# Vacancy and electron laws of a wet reducible oxide

## Result

An oxide film exchanges oxygen and water with a gas at temperature $T$. Let $n$, $v$ and $h$ be the number densities of conduction electrons, doubly charged oxygen vacancies and hydroxide ions on oxygen sites. Let $w=p_{\mathrm{H_2O}}/p^\circ$ and $q=p_{\mathrm{O_2}}/p^\circ$ be the water and oxygen activities of the gas. If the positive charge of the hydroxides balances the electrons, $n=h$, then

$$n=(K_RK_W)^{1/4}\,w^{1/4}q^{-1/8},\qquad v=\left(\frac{K_R}{K_W}\right)^{1/2}w^{-1/2}q^{-1/4}. \tag{1}$$

Here $K_R$ and $K_W$ are the equilibrium constants of reduction and hydration, defined below. At fixed oxygen activity, more water therefore raises the electron density and lowers the vacancy density.

Define $\delta=2v/n$ with both densities taken from (1). When the vacancy charge is put back into the charge balance, the electron density exceeds the value in (1) by a relative amount between 0 and $\delta/2$.

## Premises and conventions

Charges are counted relative to the perfect lattice, in units of the elementary charge.

| Species | Symbol | Relative charge | Density |
|---|---|---|---|
| regular oxide ion | $\mathrm{O}$ | 0 | $N_s x_O$ |
| oxygen vacancy | $\mathrm{V}$ | $+2$ | $v=N_s x_V$ |
| hydroxide on an oxygen site | $\mathrm{OH}$ | $+1$ | $h=N_s x_{OH}$ |
| conduction electron | $\mathrm{e}$ | $-1$ | $n$ |

$N_s$ is the density of oxygen sites, and $x_O+x_V+x_{OH}=1$. The derivation uses these premises:

1. The film is uniform and electrically neutral, and both exchange reactions are at equilibrium with the gas.
2. The gases are ideal, with standard pressure $p^\circ=100$ kPa.
3. The species on the oxygen sites mix at random, without interaction energies that depend on composition.
4. The electrons follow Boltzmann statistics with effective density of states $N_c$.
5. The defects are dilute, so that $x_O$ is replaced by 1.
6. Dopants, holes and all other charged defects are left out of the charge balance.

The two reactions are

$$\mathrm{O}\rightleftharpoons \mathrm{V}+2\,\mathrm{e}+\tfrac12\mathrm{O_2},\qquad \mathrm{H_2O}+\mathrm{V}+\mathrm{O}\rightleftharpoons 2\,\mathrm{OH}. \tag{2}$$

Both conserve atoms, oxygen sites and charge. In the first, the relative charges on the right sum to $2-2=0$. In the second, both sides carry $+2$.

## Proof, step 1: the equilibrium constants

Consider $N$ oxygen sites holding $N_O$ oxide ions, $N_V$ vacancies and $N_{OH}$ hydroxides. Random mixing gives

$$\Omega=\frac{N!}{N_O!\,N_V!\,N_{OH}!}$$

arrangements, and the site contribution to the Gibbs energy is

$$G_s=N_Og_O+N_Vg_V+N_{OH}g_{OH}-k_BT\ln\Omega .$$

The energies $g_i$ exclude the configurational part and refer to zero electrostatic potential. A common potential adds nothing to the reaction energies, because each reaction conserves charge.

For large numbers, Stirling's formula gives $\partial\ln N_i!/\partial N_i=\ln N_i$. One reduction event changes $N_O$ by $-1$ and $N_V$ by $+1$, so

$$\Delta G_s=g_V-g_O+k_BT\ln\frac{x_V}{x_O}.$$

The event also creates two electrons, each with chemical potential $E_c+k_BT\ln(n/N_c)$, and half an oxygen molecule, with chemical potential $\mu^\circ_{\mathrm{O_2}}+k_BT\ln q$ per molecule. At equilibrium the total change of Gibbs energy vanishes:

$$\Delta G_R+k_BT\ln\left[\frac{x_V}{x_O}\left(\frac{n}{N_c}\right)^2q^{1/2}\right]=0,$$

$$\Delta G_R=g_V-g_O+2E_c+\tfrac12\mu^\circ_{\mathrm{O_2}}.$$

Exponentiation, multiplication by $N_s$ and the dilute premise $x_O=1$ give

$$v\,n^2q^{1/2}=K_R,\qquad K_R=N_sN_c^2\,e^{-\Delta G_R/k_BT}. \tag{3}$$

One hydration event changes $N_V$ and $N_O$ by $-1$ each and $N_{OH}$ by $+2$, and it consumes one water molecule. Its equilibrium condition is

$$\Delta G_W+k_BT\ln\frac{x_{OH}^2}{x_Vx_O\,w}=0,$$

$$\Delta G_W=2g_{OH}-g_V-g_O-\mu^\circ_{\mathrm{H_2O}}.$$

Since $x_{OH}^2/x_V=h^2/(N_sv)$, the same dilute premise gives

$$\frac{h^2}{v\,w}=K_W,\qquad K_W=N_s\,e^{-\Delta G_W/k_BT}. \tag{4}$$

Thus $K_R$ has the dimension of density cubed and $K_W$ that of density. At fixed temperature both are constants with respect to the gas composition.

## Proof, step 2: the wet laws

Neutrality requires the electron density to equal the total positive charge density:

$$n=2v+h. \tag{5}$$

The wet regime is defined by $2v\ll h$. Its leading charge balance is $n=h$.

Multiplying (3) by (4) eliminates the vacancy density:

$$n^2h^2\frac{q^{1/2}}{w}=K_RK_W. \tag{6}$$

With $h=n$ this becomes

$$n^4=K_RK_W\,w\,q^{-1/2}.$$

The positive fourth root is the electron law in (1). Equation (4) with $h=n$ then gives the vacancy density:

$$v=\frac{n^2}{K_Ww}=\frac{(K_RK_W)^{1/2}w^{1/2}q^{-1/4}}{K_Ww}
=\left(\frac{K_R}{K_W}\right)^{1/2}w^{-1/2}q^{-1/4}.$$

This is the vacancy law in (1). Substitution into (3) confirms it: the powers of $w$ in $vn^2q^{1/2}$ sum to $-\tfrac12+\tfrac12=0$, those of $q$ sum to $-\tfrac14-\tfrac14+\tfrac12=0$, and the prefactors multiply to $K_R$.

The opposite signs of the two water exponents follow from the hydration reaction. Water converts a vacancy and an oxide ion into two hydroxides. Under $n=h$, a higher hydroxide density goes with a higher electron density, and (3) then requires a lower vacancy density at the same $q$.

## Oxygen activity in humid forming gas

In a mixture of hydrogen, water vapour and nitrogen, the oxygen activity is tied to the other two activities when the reaction $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$ is at equilibrium. Let $g=p_{\mathrm{H_2}}/p^\circ$, and take nitrogen as inert. Then

$$K_G=\frac{w}{g\,q^{1/2}},\qquad q=\left(\frac{w}{K_Gg}\right)^2. \tag{7}$$

Fixed oxygen activity therefore means a fixed ratio of water to hydrogen. To follow the water exponents of (1) at constant $q$, both partial pressures must be scaled by the same factor.

Substituting $q^{-1/2}=K_Gg/w$ into (1) gives the equivalent forms

$$n=(K_RK_WK_G\,g)^{1/4},\qquad v=\left(\frac{K_RK_G\,g}{K_W}\right)^{1/2}\frac1w. \tag{8}$$

If water alone is raised at constant hydrogen pressure, $n$ stays constant and $v$ falls as $1/w$. The difference from the exponents in (1) arises because the oxygen activity then rises as $w^2$. The electron law in (8) is the mass-action law of the summed reaction

$$\mathrm{H_2}+2\,\mathrm{O}\rightleftharpoons2\,\mathrm{OH}+2\,\mathrm{e},$$

in which water does not appear.

## Proof, step 3: the effect of the vacancy charge

The bound stated with the result follows from the complete balance (5). Set

$$A=K_Rq^{-1/2},\qquad B=(K_RK_Ww)^{1/2}q^{-1/4}.$$

Equation (3) gives $v=A/n^2$, and (6) gives $h=B/n$. Insertion into (5) and multiplication by $n^2$ yield

$$n^3=Bn+2A. \tag{9}$$

Denote the wet values from (1) by $n_w=B^{1/2}$ and $v_w=A/B$. With $y=n/n_w$, division of (9) by $B^{3/2}$ gives

$$y^3-y=\delta,\qquad \delta=\frac{2A}{B^{3/2}}=\frac{2v_w}{n_w}. \tag{10}$$

For $\delta>0$, a positive solution must have $y>1$, since $y(y^2-1)$ is not positive for $0<y\le1$. For $y>1$ the derivative $3y^2-1$ is positive, and $y^3-y$ rises from 0 without bound. There is thus one positive solution.

An upper bound follows by inserting $y=1+\delta/2$:

$$\left(1+\frac\delta2\right)^3-\left(1+\frac\delta2\right)-\delta=\frac{3\delta^2}{4}+\frac{\delta^3}{8}>0.$$

The trial value lies above the solution, so

$$1<\frac{n}{n_w}<1+\frac\delta2. \tag{11}$$

Since $v=A/n^2$ and $h=B/n$, the other densities are

$$v=\frac{v_w}{y^2},\qquad h=\frac{n_w}{y}.$$

Both lie below their wet-law values. As $\delta\to0$, (11) forces $y\to1$, and all three densities approach the wet laws.

Written in the gas activities, the control parameter is

$$\delta=2K_R^{1/4}K_W^{-3/4}w^{-3/4}q^{-1/8}=\left(\frac{w_c}{w}\right)^{3/4},$$

$$w_c=\frac{2^{4/3}K_R^{1/3}}{K_W}\,q^{-1/6}. \tag{12}$$

The wet regime is therefore $w\gg w_c$. The threshold $w_c$ rises when the oxygen activity falls, because reduction supplies more vacancies.

## Exponents between the dry and wet limits

Differentiating (9) and replacing $2A$ by $n^3-Bn$ gives

$$(3n^2-B)\,d\ln n=B\,d\ln B+(n^2-B)\,d\ln A.$$

Division by $B$ gives

$$(3y^2-1)\,d\ln n=d\ln B+(y^2-1)\,d\ln A.$$

At constant temperature, $d\ln A=-\tfrac12d\ln q$ and $d\ln B=\tfrac12d\ln w-\tfrac14d\ln q$. The local exponents of the electron density are therefore

$$\left(\frac{\partial\ln n}{\partial\ln w}\right)_q=\frac{1}{2(3y^2-1)},\qquad
\left(\frac{\partial\ln n}{\partial\ln q}\right)_w=-\frac{2y^2-1}{4(3y^2-1)}. \tag{13}$$

From $v=A/n^2$,

$$\left(\frac{\partial\ln v}{\partial\ln w}\right)_q=-\frac{1}{3y^2-1},\qquad
\left(\frac{\partial\ln v}{\partial\ln q}\right)_w=-\frac{y^2}{2(3y^2-1)}. \tag{14}$$

The wet limit is $y\to1$. The dry limit is $w\to0$ at fixed $q$, where $\delta\to\infty$ and hence $y\to\infty$.

| Exponent | Wet limit | Dry limit |
|---|---:|---:|
| $n$ with respect to $w$ | $1/4$ | $0$ |
| $n$ with respect to $q$ | $-1/8$ | $-1/6$ |
| $v$ with respect to $w$ | $-1/2$ | $0$ |
| $v$ with respect to $q$ | $-1/4$ | $-1/6$ |

In the dry limit (9) reduces to $n^3=2A$, so $n=2v=(2K_R)^{1/3}q^{-1/6}$. This agrees with the last column.

## Numerical illustration: a TiO₂ film in humid forming gas

A model TiO₂ film is held at 900 K in hydrogen, water vapour and nitrogen. The assumed equilibrium constants at this temperature are $K_R=10^{40}$ cm$^{-9}$, $K_W=10^{22}$ cm$^{-3}$ and $K_G=3 \times 10^{11}$. The densities below are results of this model.

In state 1 the partial pressures are 0.5 kPa of water and 2.5 kPa of hydrogen. In state 2 they are 2 kPa and 10 kPa. Both have been multiplied by four, so (7) gives the same oxygen activity in both states, $q=4.44 \times 10^{-25}$.

The wet laws (1) predict an electron ratio $4^{1/4}=\sqrt2$ and a vacancy ratio $4^{-1/2}=1/2$. The complete balance is obtained by solving (10) for each state.

| Quantity | State 1 | State 2 |
|---|---:|---:|
| $n$ from (1), cm$^{-3}$ | 9.31 × 10¹⁷ | 1.32 × 10¹⁸ |
| $v$ from (1), cm$^{-3}$ | 1.73 × 10¹⁶ | 8.66 × 10¹⁵ |
| $\delta$ | 0.0372 | 0.0132 |
| $n$ from (10), cm$^{-3}$ | 9.47 × 10¹⁷ | 1.32 × 10¹⁸ |
| $v$ from (10), cm$^{-3}$ | 1.67 × 10¹⁶ | 8.55 × 10¹⁵ |
| $h$ from (10), cm$^{-3}$ | 9.14 × 10¹⁷ | 1.31 × 10¹⁸ |

The threshold from (12) is $w_c=6.21 \times 10^{-5}$, below the water activities $w=0.00500$ and $w=0.0200$ of the two states.

The plot below shows the densities from the complete balance and the wet laws (1) against the water activity, at 900 K and the fixed oxygen activity $q=4.44 \times 10^{-25}$ of both states, with the same equilibrium constants. Well above $w_c$ the electron and vacancy densities follow the wet laws, and $h$ approaches $n$. Well below $w_c$ both $n$ and $v$ level off while $h$ falls, so the wet laws give too few electrons and too many vacancies there.

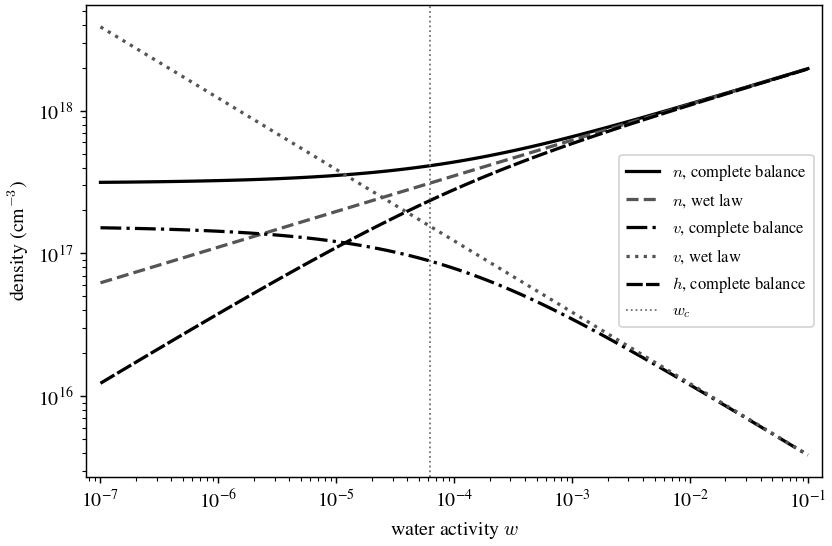

The dilute premise is checked with the compiled rutile lattice constants $a=4.59308$ Å and $c=2.95889$ Å (295 K, Burdett 1987). The model holds them fixed at the film temperature and assigns an assumed 4 oxygen sites to each cell. Then $N_s=4/(a^2c)=6.41 \times 10^{22}$ cm$^{-3}$, and in state 2 vacancies and hydroxides together occupy a fraction 2.05 × 10⁻⁵ of the sites.

The electron and hole premises are checked with assumed effective densities of states $N_c=10^{21}$ cm$^{-3}$ and $N_v=10^{21}$ cm$^{-3}$. The electron density in state 2 is a fraction 0.00132 of $N_c$. For the gap the model takes the compiled transport value $E_g=3.05$ eV (Jiangang He 2017, temperature not stated) and holds it fixed. With Boltzmann statistics for both carriers, the hole density in state 1 is

$$p=\frac{N_cN_v}{n}e^{-E_g/k_BT}=8.79 × 10⁶\ \mathrm{cm^{-3}},$$

which is a fraction 9.28 × 10⁻¹² of the electron density.

With the vacancy charge included, the step from state 1 to state 2 multiplies the electron density by 1.40 and the vacancy density by 0.512. The wet laws give 1.41 and 0.500. The mean water exponent of the electron density over this step is 0.242, below the wet limit $1/4$ because vacancies still carry part of the positive charge.